## Longitudinal stress retained in a long fin or nanosheet cut from a biaxially strained film

A film under equal biaxial stress $s$ is etched into a long strip that keeps its longitudinal strain and loses all stress across its width. Its longitudinal stress becomes

$$\sigma = s\,(1-\nu),$$

where $\nu$ is the in-plane Poisson ratio for loading along the strip. The derivation treats a (001) film of a cubic crystal, first for a strip along $\langle 100\rangle$ and then for any in-plane direction.

### Premises and conventions

Tensile stress and strain are positive. Strain is measured from the unstressed crystal, and $\varepsilon_{xy}$ denotes the tensor shear strain, half the engineering shear. The axes are $x\parallel[100]$ along the strip, $y\parallel[010]$ across its width and $z\parallel[001]$ normal to the film. The premises are:

1. The material is homogeneous and linearly elastic, and strains are small.
2. Before etching, the film has uniform in-plane strain $\varepsilon_{xx}=\varepsilon_{yy}=e$, no shear strain and a free top surface.
3. After etching, the strip is released from its support between two end anchors. Its side, top and bottom faces carry no traction.
4. The anchors hold the longitudinal strain at $e$. Away from them the displacement is $u_x=ex+w_x(y,z)$, $u_y=w_y(y,z)$, $u_z=w_z(y,z)$.

Hooke's law for the cubic crystal reads

$$\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz}),\qquad \sigma_{xy}=2C_{44}\varepsilon_{xy},$$

and the other components follow by permuting the axes. The elastic energy is positive for every nonzero strain, which requires

$$C_{11}-C_{12}>0,\qquad C_{11}+2C_{12}>0,\qquad C_{44}>0.$$

Sums of the first two quantities with positive weights give $C_{11}>0$ and $C_{11}+C_{12}>0$, so the divisions below are allowed.

### Stress in the film before etching

The free top surface and the uniform strain give $\sigma_{zz}=0$ throughout the film:

$$0=2C_{12}e+C_{11}\varepsilon_{zz}\quad\Longrightarrow\quad \varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,e.$$

Inserting this strain in Hooke's law gives equal stresses along $x$ and $y$:

$$s=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}\,e. $$

### Stress state of the released strip

Take a uniform stress whose one nonzero component is $\sigma_{xx}=\sigma$. It satisfies equilibrium because it is uniform. It leaves the long faces free of traction because their normals are perpendicular to $x$.

The two conditions $\sigma_{yy}=0$ and $\sigma_{zz}=0$ fix the lateral strains. Their difference is

$$(C_{11}-C_{12})(\varepsilon_{yy}-\varepsilon_{zz})=0,$$

so the lateral strains are equal. Either condition then gives

$$C_{12}e+(C_{11}+C_{12})\varepsilon_{yy}=0\quad\Longrightarrow\quad \varepsilon_{yy}=\varepsilon_{zz}=-\nu e,\qquad \nu=\frac{C_{12}}{C_{11}+C_{12}}.$$

This $\nu$ is the Poisson ratio for loading along $[100]$, since the load is uniaxial and the ratio of lateral to longitudinal strain is $-\nu$. The corresponding displacement has $w_x=0$, $w_y=-\nu e y$ and $w_z=-\nu e z$, as premise 4 allows.

No other stress state meets the premises. Suppose that two solutions exist, and let $w_i(y,z)$ now denote the difference of their displacements, with strain $\eta_{ij}$ and stress $\tau_{ij}$. The terms $ex$ cancel, so the difference does not depend on $x$. Equilibrium, multiplied by $w_i$ and integrated over the cross-section $A$, gives after use of the divergence theorem

$$0=\oint_{\partial A} w_i\,\tau_{ij}n_j\,dl-\int_A \tau_{ij}\,\partial_j w_i\,dA,$$

with summation over repeated indexes. The contour integral vanishes because both solutions have traction-free faces. The symmetry of $\tau_{ij}$ turns the remaining term into

$$\int_A \tau_{ij}\eta_{ij}\,dA=0.$$

The integrand is twice the elastic energy density of the difference field. It is positive unless $\eta_{ij}=0$, so the two solutions have the same strain and the same stress.

### Retained stress along $\langle100\rangle$

With the lateral strains inserted, the longitudinal stress is

$$\sigma=C_{11}e-2C_{12}\nu e=\left(C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}\right)e=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}\,e.$$

The factor multiplying $e$ is Young's modulus $E$ along $[100]$. Division by the film stress cancels the common numerator:

$$\frac{\sigma}{s}=\frac{C_{11}}{C_{11}+C_{12}}=1-\frac{C_{12}}{C_{11}+C_{12}}=1-\nu.$$

The same result follows from the changes on etching. The transverse stress changes by $\Delta\sigma_{yy}=-s$, while $\sigma_{zz}$ stays zero and $\varepsilon_{xx}$ stays fixed. Hence

$$0=\Delta\varepsilon_{xx}=\frac{\Delta\sigma_{xx}-\nu\,\Delta\sigma_{yy}}{E}\quad\Longrightarrow\quad \Delta\sigma_{xx}=-\nu s.$$

### Relaxed stress and zero strain across the width

Full relaxation here means $\sigma_{yy}=0$. The condition $\varepsilon_{yy}=0$ describes another state. With $\varepsilon_{xx}=e$ and $\sigma_{zz}=0$ it gives $\varepsilon_{zz}=-(C_{12}/C_{11})e$, and therefore

$$\frac{\sigma_{xx}}{s}=\frac{C_{11}+C_{12}}{C_{11}+2C_{12}}=\frac{1}{1+\nu},\qquad
\frac{\sigma_{yy}}{s}=\frac{C_{12}}{C_{11}+2C_{12}}=\frac{\nu}{1+\nu}.$$

For $\nu\neq0$ this state still carries transverse stress, so it violates the traction-free condition on the side faces.

The two curves for the longitudinal stress start together at $\nu=0$ and separate as $\nu$ grows, with the relaxed strip always the lower. They are plotted in units of the film stress $s$ at fixed longitudinal strain $e$, together with the transverse stress that remains when $\varepsilon_{yy}=0$.

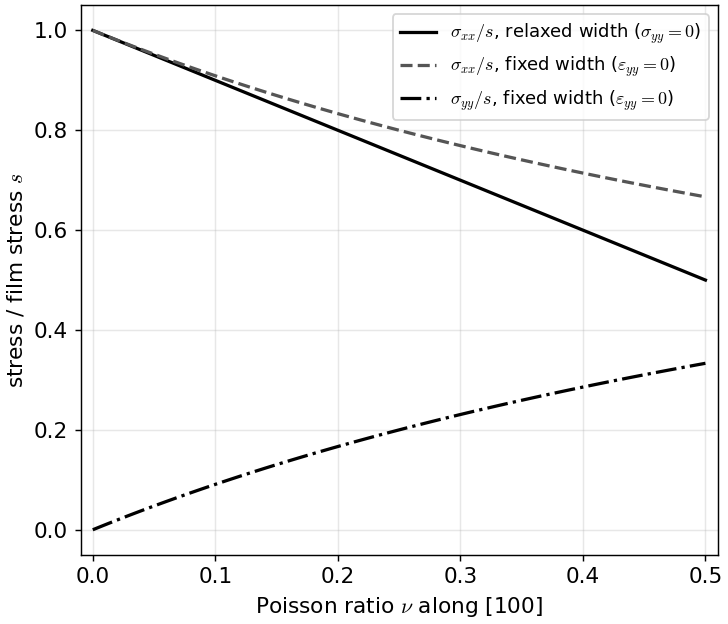

### Any direction in the film plane

Let the strip run along a unit vector $\mathbf n$ in the (001) plane, with $\mathbf m$ the in-plane unit vector perpendicular to it. The film strain is the same in every in-plane direction, so the retained strain is again $\varepsilon_{nn}=e$. Premises 3 and 4 are applied with $x$ and $y$ replaced by coordinates along $\mathbf n$ and $\mathbf m$.

A uniform uniaxial stress $\sigma$ along $\mathbf n$ again satisfies equilibrium and the face conditions. Any shear strain $\varepsilon_{nm}$ is uniform and is supplied by a longitudinal displacement proportional to the width coordinate. The uniqueness argument applies unchanged.

Define $\nu_n=-\varepsilon_{mm}/\varepsilon_{nn}$ for this load. The in-plane trace of a tensor does not depend on the choice of in-plane axes. In the cubic axes, with $\sigma_{zz}=0$, Hooke's law gives

$$\varepsilon_{xx}+\varepsilon_{yy}=\frac{1-\nu}{E}(\sigma_{xx}+\sigma_{yy}).$$

For the strip, the strain trace is $e(1-\nu_n)$ and the stress trace is $\sigma$. For the film, the traces are $2e$ and $2s$. The two cases give

$$e(1-\nu_n)=\frac{1-\nu}{E}\,\sigma,\qquad e=\frac{1-\nu}{E}\,s,$$

and their ratio is

$$\boxed{\sigma=s\,(1-\nu_n)}.$$

For $\mathbf n\parallel[100]$, $\nu_n=\nu$.

### Numerical illustration: a $\langle100\rangle$ silicon nanosheet

Consider tensile silicon grown coherently on a relaxed Si$_{1-x}$Ge$_x$ buffer with $x=$ 0.25, then patterned and released under the premises above. The mismatch strain is modelled as $e=fx$ with an assumed coefficient $f=$ 0.04, which gives $e=$ 1 %. The sheet is assigned the bulk silicon constants $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018).

| Quantity | Expression | Value |
|---|---|---|
| Poisson ratio along $[100]$ | $\nu=C_{12}/(C_{11}+C_{12})$ | 0.279 |
| Film stress before etching | $s=(C_{11}-C_{12})(C_{11}+2C_{12})e/C_{11}$ | 1.80 GPa |
| Retained fraction | $1-\nu$ | 0.721 |
| Sheet stress after etching | $\sigma=s(1-\nu)$ | 1.30 GPa |
| Transverse strain after etching | $-\nu e$ | −0.279 % |

The stresses and the transverse strain are results of the model with the assumed $f$. The retained fraction does not depend on $f$. In this model, patterning lowers the longitudinal stress by $\nu s=$ 0.502 GPa and leaves 1.30 GPa along the nanosheet.